# Hydrogen 2p: does the growing s wave raise or lower β?

Light ejects an electron from the excited 2p level of hydrogen, with all three 2p orbitals equally populated. The electron leaves as a d wave of strength $R_+$ and an s wave of strength $R_-$. I've calculated the angular pattern in the dipole approximation, $1+\beta P_2(\cos\theta)$ relative to its mean, with $\theta$ measured from the polarisation $\epsilon$. $\Delta$ is the Coulomb phase of the d wave minus that of the s wave.

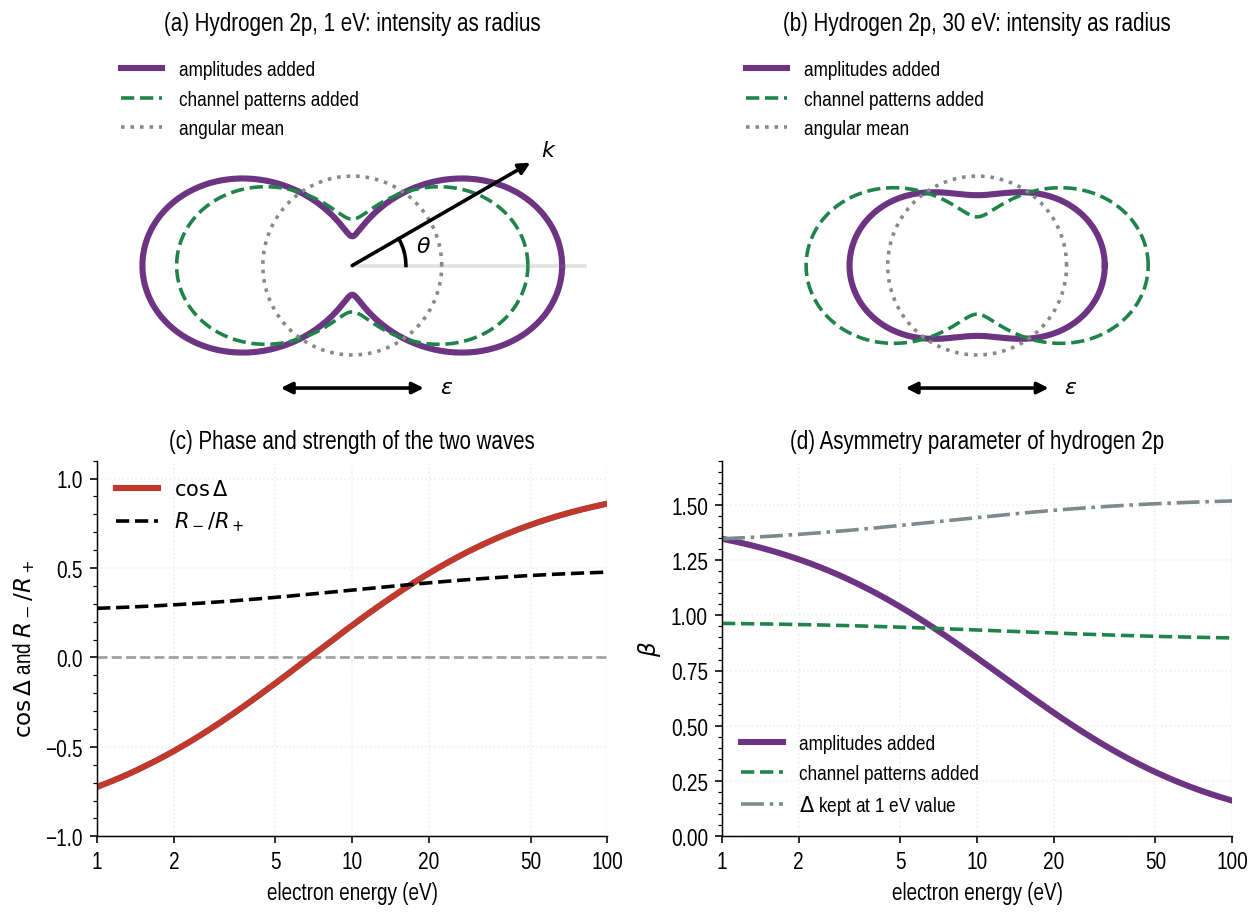

The grey dash-dotted curve in (d) caught my eye. With the phase frozen at its 1 eV value, only the ratio $q=R_-/R_+$ changes, and $\beta$ *rises*, from 1.35 to 1.52. The full purple curve falls to about 0.16. My first reading: the phase pulls $\beta$ down, while the growing s wave pushes back a little.

If so, the phase acting alone should end *below* 0.16. That case isn't drawn, but for a p level

$$\beta=\frac{2-4q\cos\Delta}{2+q^2},$$

so I can freeze the ratio instead. From (c), I take $q\approx0.27$ at 1 eV and $\cos\Delta\approx0.86$ at 100 eV:

$$\beta\approx\frac{2-4(0.27)(0.86)}{2+0.27^2}=\frac{1.07}{2.07}\approx0.52.$$

That is well *above* 0.16. The phase alone doesn't finish the job, and my first reading is wrong. Now let the s wave grow too, to $q\approx0.48$:

$$\beta\approx\frac{2-4(0.48)(0.86)}{2+0.48^2}=\frac{0.35}{2.23}\approx0.16.$$

There is the purple endpoint. The same growth in $q$ that adds 0.17 at the 1 eV phase removes about 0.36 at the 100 eV phase. So the two effects can't be added up separately: $q$ multiplies $\cos\Delta$, and the red curve changes sign near 7 eV. At that energy the purple curve in (d) crosses the green one, which leaves interference out.

The polar plots show what the sign does. Look straight up from the centre, at right angles to $\epsilon$. At 1 eV the purple waist lies inside the green one: the s and d waves partly cancel there. At 30 eV it lies outside, because they now reinforce each other sideways. Along $\epsilon$ the effect is reversed, and the purple lobes go from longer than the green ones to shorter.

So "does a stronger s wave make the pattern more directional?" has no answer until the phase is given. The grey curve is a correct answer for one phase, and I had read it as a general one.